DIFFUSION-LIMITED CONVERSION OF A WIRE END TO SILICIDE

Question

The cooler end section of a model molybdenum wire takes up silicon from the gas. A silicide shell grows inward from the surface, while the outer radius stays at R. The unreacted core has radius r at time t, and x = r/R. Show by two independent methods that quasi-steady diffusion through the shell gives

t = (N R²/(4 D ΔC)) [1 − x² + 2x² ln x].

State what each method assumes, and apply the result to a wire of radius 50 µm.

Conventions and common premises

The distance from the wire axis is ρ. The core occupies ρ < r(t), and the shell occupies r(t) < ρ < R. At t = 0 the wire is free of silicon, so r = R.

(P1) The section is a straight cylinder at one constant temperature. Nothing varies along or around the axis, and the core–shell interface is sharp.

(P2) One volume of metal becomes one volume of product. This keeps the outer radius at R and the product at rest.

(P3) Silicon is the mobile species. It obeys Fick's law in the shell with a constant diffusivity D, and it does not enter the core.

(P4) The concentration of mobile silicon is held at C_i at the interface and at C_R at the outer surface, with C_R > C_i. Gas supply, surface reaction and interface reaction are thus fast enough to keep both values fixed. The excess concentration is c = C − C_i, so that c = 0 at ρ = r and c = ΔC = C_R − C_i at ρ = R.

(P5) N is the number of silicon atoms taken up per volume of product at the interface composition. It includes C_i. The total silicon content is therefore N + c in the shell and zero in the core.

Interface balance. During dt the core radius changes by dr < 0. Per unit length of wire, the volume 2πr(−dr) is converted and needs 2πrN(−dr) silicon atoms. Diffusion delivers 2πrD(∂c/∂ρ) dt atoms, with the gradient taken on the shell side of the interface. Hence

−N dr/dt = D (∂c/∂ρ) at ρ = r.   (1)

Part A. First derivation: steady profile and rate equation (6 marks)

Step A1. Concentration profile. In the quasi-steady premise the profile at each instant is the steady one for the current core radius:

(1/ρ) ∂/∂ρ (ρ ∂c/∂ρ) = 0.   (2)

One integration makes ρ ∂c/∂ρ independent of ρ, and a second gives c = A ln ρ + B. The boundary values c(r) = 0 and c(R) = ΔC fix A and B:

c = ΔC ln(ρ/r)/ln(R/r).   (3)

Step A2. Rate equation. The gradient of (3) at the interface is ΔC/(r ln(R/r)). With this, (1) becomes

dr/dt = −D ΔC/(N r ln(R/r)).   (4)

Step A3. Separation. Collecting r on one side and integrating from the start, r = R at t = 0, gives

t = (N/(D ΔC)) ∫ ρ ln(R/ρ) dρ, from r to R.

With ρ = Ru this is

t = −(N R²/(D ΔC)) ∫ u ln u du, from x to 1.

Step A4. Integral. An antiderivative of u ln u is (u²/2) ln u − u²/4. Its value at u = 1 is −1/4, and its value at u = x is (x²/2) ln x − x²/4. Therefore

−∫ u ln u du = 1/4 − x²/4 + (x²/2) ln x = (1/4)[1 − x² + 2x² ln x].

The time is

t = (N R²/(4 D ΔC)) f(x), with f(x) = 1 − x² + 2x² ln x.   (5)

Step A5. Uniqueness. The derivative is f′(x) = 4x ln x, which is negative for 0 < x < 1, and f(1) = 0. Thus f is positive for 0 < x < 1 and rises as the core shrinks. Each core radius belongs to one time.

Part B. Second derivation: weighted silicon balance (8 marks)

This method keeps the full diffusion equation in the shell,

∂c/∂t = (D/ρ) ∂/∂ρ (ρ ∂c/∂ρ),   (6)

and does not solve for the profile.

Step B1. Weighted content. Multiply the silicon content by the weight g(ρ) = ln(R/ρ), which vanishes at the outer surface and satisfies ρ dg/dρ = −1. Define

M(t) = ∫ (N + c) g ρ dρ, from r to R.   (7)

Since the shell has zero thickness at the start, M(0) = 0.

Step B2. Rate of change. The lower limit of (7) moves, and c = 0 there. Leibniz's rule gives

dM/dt = −N r g(r) dr/dt + ∫ (∂c/∂t) g ρ dρ.   (8)

By (1), the first term equals D r g(r) (∂c/∂ρ) at ρ = r. In the second term insert (6) and integrate by parts:

∫ (∂c/∂t) g ρ dρ = D [ρ g ∂c/∂ρ] between r and R − D ∫ ρ (dg/dρ)(∂c/∂ρ) dρ.

The bracket vanishes at R because g(R) = 0, and its lower end contributes −D r g(r) (∂c/∂ρ) at ρ = r. This cancels the first term of (8). In the last integral −ρ dg/dρ = 1, so it equals D[c(R) − c(r)] = D ΔC. Therefore

dM/dt = D ΔC, and M(t) = D ΔC t.   (9)

The weighted content grows linearly in time as long as a core remains, whatever the shape of the profile.

Step B3. Evaluation of M. Split M into the part with N and the part with c:

D ΔC t = N K + S, where K = ∫ g ρ dρ and S = ∫ c g ρ dρ, both from r to R.   (10)

To find K, write ln(R/ρ) as the integral of dσ/σ from ρ to R and exchange the order of integration. For each σ between r and R, the variable ρ then runs from r to σ and contributes (σ² − r²)/2:

K = ∫ (σ² − r²)/(2σ) dσ, from r to R
= (R² − r²)/4 − (r²/2) ln(R/r)
= (R²/4)[1 − x² + 2x² ln x] = (R²/4) f(x).

Step B4. Bounds on S. By the maximum principle for bounded solutions of (6), c lies between its boundary values, 0 ≤ c ≤ ΔC. Because g ≥ 0 in the shell, 0 ≤ S ≤ ΔC K. Insertion into (10) gives

(N R²/(4 D ΔC)) f(x) ≤ t ≤ (1 + ΔC/N)(N R²/(4 D ΔC)) f(x).   (11)

The lower bound is the required formula. The ratio of t to it tends to 1 as ΔC/N → 0, which establishes the result in that limit. At finite ΔC/N, the formula underestimates the time by at most the fraction ΔC/N of its own value.

Part C. What each route assumes (3 marks)

Both routes use P1 to P5 and the interface balance (1). They differ in how they treat the mobile excess c stored in the shell.

The first route assumes that this storage does not disturb the profile, so that (2) holds at every instant. From this it obtains the profile (3) and the interface speed (4). It gives no estimate of the error made by using (2).

The second route replaces (2) by the full equation (6), the silicon-free start and the maximum principle. The quasi-steady condition appears at the end as the limit ΔC/N → 0, and (11) bounds the error at finite ΔC/N. This route yields the time without the profile.

Part D. Limits and application (5 marks)

Thin shell. Let s = R − r be the shell thickness. As x → 1, f(x)/(1 − x)² → 2, so (5) tends to the planar law t = N s²/(2 D ΔC).

Complete conversion. As x → 0, x² ln x → 0 and f → 1. The conversion time is

τ = N R²/(4 D ΔC).   (12)

The planar law continued to s = R would give 2τ. The cylinder is faster because ln y < y − 1 for y = R/r > 1, which gives r ln(R/r) < R − r. At equal thickness, the speed in (4) therefore exceeds the planar speed D ΔC/(N s).

The cylinder and the planar law start out together for a thin shell, then separate until the planar time is twice the cylinder's at s = R. Plotted is the time t/τ to reach the shell thickness s/R = 1 − x, from (5) and from the planar law. In these scaled variables neither curve depends on R, D, N or ΔC.

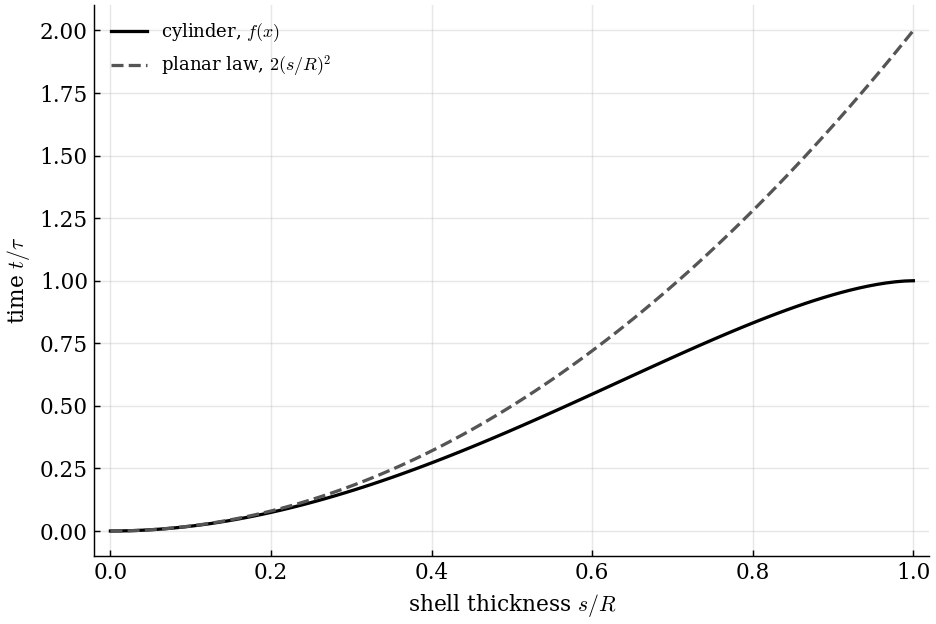

Slowest advance. The speed in (4) is least where r ln(R/r) is greatest. Its derivative, ln(R/r) − 1, vanishes at r = R/e. The least speed is e D ΔC/(N R), reached at t/τ = 1 − 3/e². After that the interface accelerates towards the axis.

Converted fraction. The converted fraction of the cross-section is X = 1 − x². Since 2x² ln x = x² ln x², (5) becomes

t/τ = X + (1 − X) ln(1 − X).   (13)

Numbers. The assumed model parameters are D = 10⁻⁸ cm²/s, N = 5 × 10²² cm⁻³ and ΔC = 5 × 10²⁰ cm⁻³. The resulting times belong to this model and are not data for molybdenum. Equation (12) gives τ = 62500 s. The intermediate times are:

x = 3/4: t/τ = 0.114, t = 7120 s
x = 1/2: t/τ = 0.403, t = 2.52 × 10⁴ s
x = 1/4: t/τ = 0.764, t = 4.78 × 10⁴ s

Half of the cross-section is converted after 9590 s, by (13) with X = 1/2. The second half takes longer, 5.29 × 10⁴ s. At t = τ/2 the core radius is 21.6 µm, and the converted fraction is 0.813. The least interface speed is 0.544 nm/s.

Error bound. Here ΔC/N = 0.0100. By (11), the complete conversion time with storage included lies between 62500 s and 63125 s.

Check of the bound in the thin-shell limit. Let z be the depth below a flat surface. The full planar diffusion problem has the solution

c = ΔC[1 − erf(z/(2√(Dt)))/erf λ], with the interface at s = 2λ√(Dt).

The planar balance N ds/dt = −D ∂c/∂z at z = s fixes λ:

√π λ exp(λ²) erf λ = ΔC/N.

The time to reach thickness s is s²/(4Dλ²). Divided by the quasi-steady time N s²/(2DΔC), it gives the ratio ΔC/(2Nλ²). For the model parameters this ratio is 1.0033, which lies between 1 and 1 + ΔC/N, as (11) requires.